# Interface width from mixing during growth

Copper grows on silicon dioxide while argon ions of energy 500 eV strike it. Each ion stirs the material beneath the surface, and the growing film carries the interface down through the stirred region. The following model has two damaged slabs and two effective ion pulses. It gives the final interface width in closed form.

## 1. Conventions and the local law

Depth $z$ is measured downward from the current surface. The coordinate $x$ is measured downward from the original interface plane, so a film of thickness $h$ gives $z=h+x$. The volume fraction of film material is $c(x)$. At the start

$$c=1\ \ (x<0),\qquad c=0\ \ (x>0).$$

The interface variance is the second moment of the composition gradient:

$$w^2=\int x^2 g\,dx,\qquad g=-\frac{\partial c}{\partial x},\qquad \int g\,dx=1,$$

with the mean of $g$ at $x=0$. Local mixing obeys

$$D_{\rm mix}(z)=q\,J\,F(z).$$

Here $J$ is the ion flux, $F(z)$ is the damage energy per ion and per unit depth, and $q$ is a constant with unit length$^5$/energy. The total damage energy per ion is $E_{\rm dam}=\int_0^\infty F\,dz$. The film has atomic density $n$ and receives $R$ ions per retained atom. The functions $F(z)$ and the constant $q$ are taken to be the same in film and oxide, whatever the film thickness.

## 2. Two slabs, two pulses

Let $F$ have the constant value $F_1$ for $0<z<d$ and $F_2$ for $d<z<2d$, and let it vanish below. Then

$$E_{\rm dam}=(F_1+F_2)\,d .$$

Two slabs are the smallest number that gives a profile whose order can be reversed.

Growth proceeds in identical cycles:

1. Deposit a thickness $d/2$.
2. Stop deposition and apply one ion pulse, which removes no atoms.
3. Deposit another $d/2$.

The original interface plane is therefore at depth $d/2$ in the first pulse, $3d/2$ in the second and $5d/2$ in the third. It sits at the centre of a slab each time.

**Predict.** How many ions per area must one pulse deliver?

One cycle retains $nd$ atoms per area, so the pulse fluence is

$$\Phi=nRd .$$

A pulse of duration $T$ has $JT=\Phi$. Represent its mixing in slab $k$ by equal transfers over distances $+\lambda_k$ and $-\lambda_k$:

$$c_{\rm new}(x)=\tfrac12\left[c(x-\lambda_k)+c(x+\lambda_k)\right].$$

The index $k$ belongs to the slab in which the point $x$ itself lies. Where the rule reads above the surface, it takes the film value $c=1$. The transfer has variance $\lambda_k^2$, which is set equal to the diffusive variance $2D_{\rm mix}T$:

$$\lambda_k^2=2qJF_kT=2q\Phi F_k=2qnR\,F_k d .$$

## 3. Follow the composition

**Predict.** What does the sharp step become after the first pulse?

It splits into two half-steps, at $x=-\lambda_1$ and $x=+\lambda_1$, with a plateau $c=1/2$ between them. The variance is $\lambda_1^2$.

The second pulse splits each half-step again. Take $\lambda_1>\lambda_2$. Four steps of height $1/4$ now lie at

$$x=\pm\lambda_1\pm\lambda_2 ,$$

with all four sign choices. Between them the composition has plateaus $3/4$, $1/2$ and $1/4$.

**Predict.** Does the cross term $\lambda_1\lambda_2$ survive in the variance?

Average the squares of the four positions:

$$w^2=\tfrac12\left[(\lambda_1+\lambda_2)^2+(\lambda_1-\lambda_2)^2\right]=\lambda_1^2+\lambda_2^2 .$$

The cross terms cancel. Inserting the two transfer lengths gives

$$w^2=2qnR\,(F_1+F_2)\,d=2qnR\,E_{\rm dam}.$$

The third and later pulses find the interface in undamaged slabs and leave it unchanged, under the condition derived next.

## 4. Make sure the local rule was obeyed

The calculation used the transfer length of the slab that holds the original plane. Points in neighbouring slabs have other transfer lengths, so they must not read any mixed material.

The mixed zone reaches at most $\lambda_1+\lambda_2$ from the original plane. A point outside the plane's slab is at least $d/2$ away, and it reads material at most $\lambda_1$ closer. It therefore reads pure film or pure oxide if

$$2\lambda_1+\lambda_2<\frac d2 .$$

Under this condition the local rule holds at every point, and the zone stays below the surface. The variance above is then an exact result of the pulse model. The same condition covers the reversed profile, because $\lambda_1$ denotes the larger length in either order.

## 5. Put in numbers

The ion energy is 500 eV and $R=$ 0.2. The other parameters are assumed, so the results are those of the model:

- film atomic density $n=$ 85 nm$^{-3}$;
- fraction of the ion energy that becomes damage energy: 0.6;
- share of the damage energy in the first slab, $p=$ 0.8;
- slab thickness $d=$ 1.5 nm;
- mixing constant $q=$ 1 Å$^5$/eV.

These give $E_{\rm dam}=$ 300 eV and a pulse fluence $\Phi=$ 25.5 nm$^{-2}$. The transfer lengths are

$$\lambda_1=\sqrt{2qnR\,pE_{\rm dam}},\qquad \lambda_2=\sqrt{2qnR\,(1-p)E_{\rm dam}},$$

with values 0.286 nm and 0.143 nm. The locality condition compares $2\lambda_1+\lambda_2=$ 0.714 nm with $d/2=$ 0.750 nm, and it is met.

**Predict.** Exchange the two slabs, so that the weaker damage lies nearer the surface. Which entries of the variance record change?

| Stage | Strong slab first, $w^2$ (nm$^2$) | Weak slab first, $w^2$ (nm$^2$) |
|---|---:|---:|
| After pulse 1 | 0.0816 | 0.0204 |
| After pulse 2 | 0.102 | 0.102 |

The intermediate variance changes and the final one does not. The final width is $w=$ 0.319 nm in both cases. The four step positions also agree, since exchanging $\lambda_1$ and $\lambda_2$ leaves the set $\pm\lambda_1\pm\lambda_2$ unchanged.

## 6. The general statement

Now let growth and bombardment run together at constant rates. The composition obeys

$$\frac{\partial c}{\partial t}=\frac{\partial}{\partial x}\left(D\frac{\partial c}{\partial x}\right),
\qquad\text{hence}\qquad
\frac{\partial g}{\partial t}=\frac{\partial^2(Dg)}{\partial x^2}.$$

Multiply the second equation by $x^2$ and integrate by parts twice. For a profile whose boundary terms vanish,

$$\frac{dw^2}{dt}=2\int D\,g\,dx .$$

The same operation with $x$ in place of $x^2$ gives zero, so the mean stays at $x=0$.

**Predict.** What premise turns the integral into a single value of $D$?

The premise is that the mixed zone is narrow on the depth scale over which $F$ varies. The continuous model therefore applies the value at the original plane, $D=qJF(h)$, across the whole zone. It also treats the zone as unbounded, without a separate surface effect at the start of growth. With these premises,

$$\frac{dw^2}{dt}=2qJF(h).$$

The film thickens at speed $v$. Retained atoms arrive at the rate $nv$ per area, so $J=Rnv$ and

$$h=vt,\qquad \frac Jv=nR .$$

Changing the variable from time to thickness gives, for an initially sharp interface,

$$w^2(H)=2qnR\int_0^H F(h)\,dh .$$

Once the film thickness $H$ exceeds the full damage depth,

$$\boxed{\,w^2=2qnR\,E_{\rm dam}\,}$$

The depth profile drops out because the interface passes through every depth at the same speed. Before burial is complete, the variance depends on the part of $F$ already crossed.

The integration of $F$ over film thickness is plotted for the two-slab profile in both orders, with $R=$ 0.2, $n=$ 85 nm$^{-3}$, $q=$ 1 Å$^5$/eV, $E_{\rm dam}=$ 300 eV, $d=$ 1.5 nm and a share of 0.8 in the stronger slab. The two variances separate while the interface crosses the first slab and meet again at $H=2d$. Beyond that depth both stay at 0.102 nm$^2$.

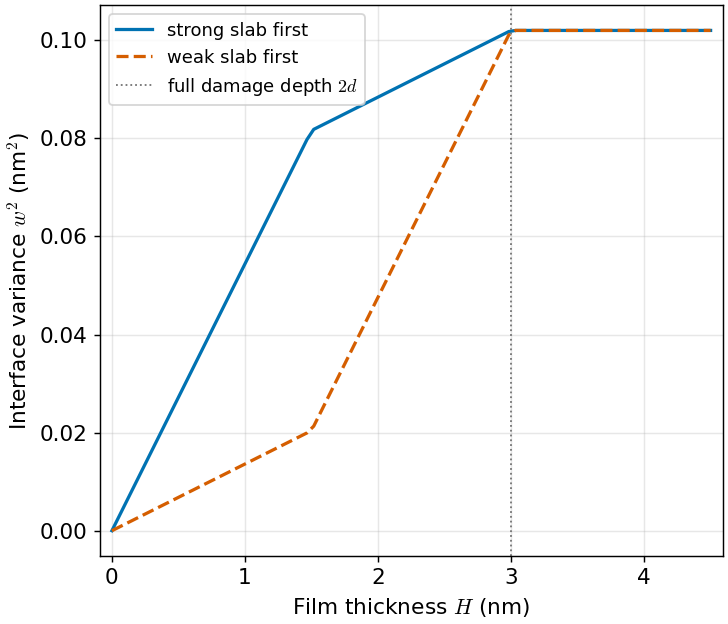

## 7. Compare the two models

The variances are identical. The composition profiles differ. With $D$ uniform across the zone, the continuous model gives

$$c(x)=\frac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2\,w}\right),$$

whereas the pulse model gives a staircase.

| Position | Pulse model, $c$ | Continuous model, $c$ |
|---|---:|---:|
| $x=-\lambda_1$ | 3/4 | 0.814 |
| $x=0$ | 1/2 | 1/2 |
| $x=+\lambda_1$ | 1/4 | 0.186 |

**Predict.** Does the damage profile also drop out of the fourth moment?

For the four steps,

$$\frac{\langle x^4\rangle}{w^4}
=\frac{(\lambda_1+\lambda_2)^4+(\lambda_1-\lambda_2)^4}{2w^4}
=3-2\left[p^2+(1-p)^2\right].$$

This equals 1.64 for the assumed share $p$. The continuous model has a Gaussian gradient, for which the ratio is 3. In the pulse model the division of energy between the slabs thus remains visible in the shape of the interface, although it has vanished from the variance.

## 8. Check your understanding

**Problem 1.** Double the ion flux and the rate at which atoms are retained. What happens to the final width?

**Answer.** The ratio $R$ is unchanged, so $w$ is unchanged. Mixing is twice as fast, but the interface spends half as long at each depth.

**Problem 2.** Keep every other parameter fixed. Up to which $R$ does the pulse model satisfy its locality condition?

**Answer.** Set $2\lambda_1+\lambda_2=d/2$ and solve for $R$:

$$R_{\max}=\frac{d^2}{8qnE_{\rm dam}\left(2\sqrt p+\sqrt{1-p}\right)^2}.$$

Its value is 0.221. For $R<R_{\max}$ the condition holds, and the pulse model gives $w^2=2qnRE_{\rm dam}$ exactly.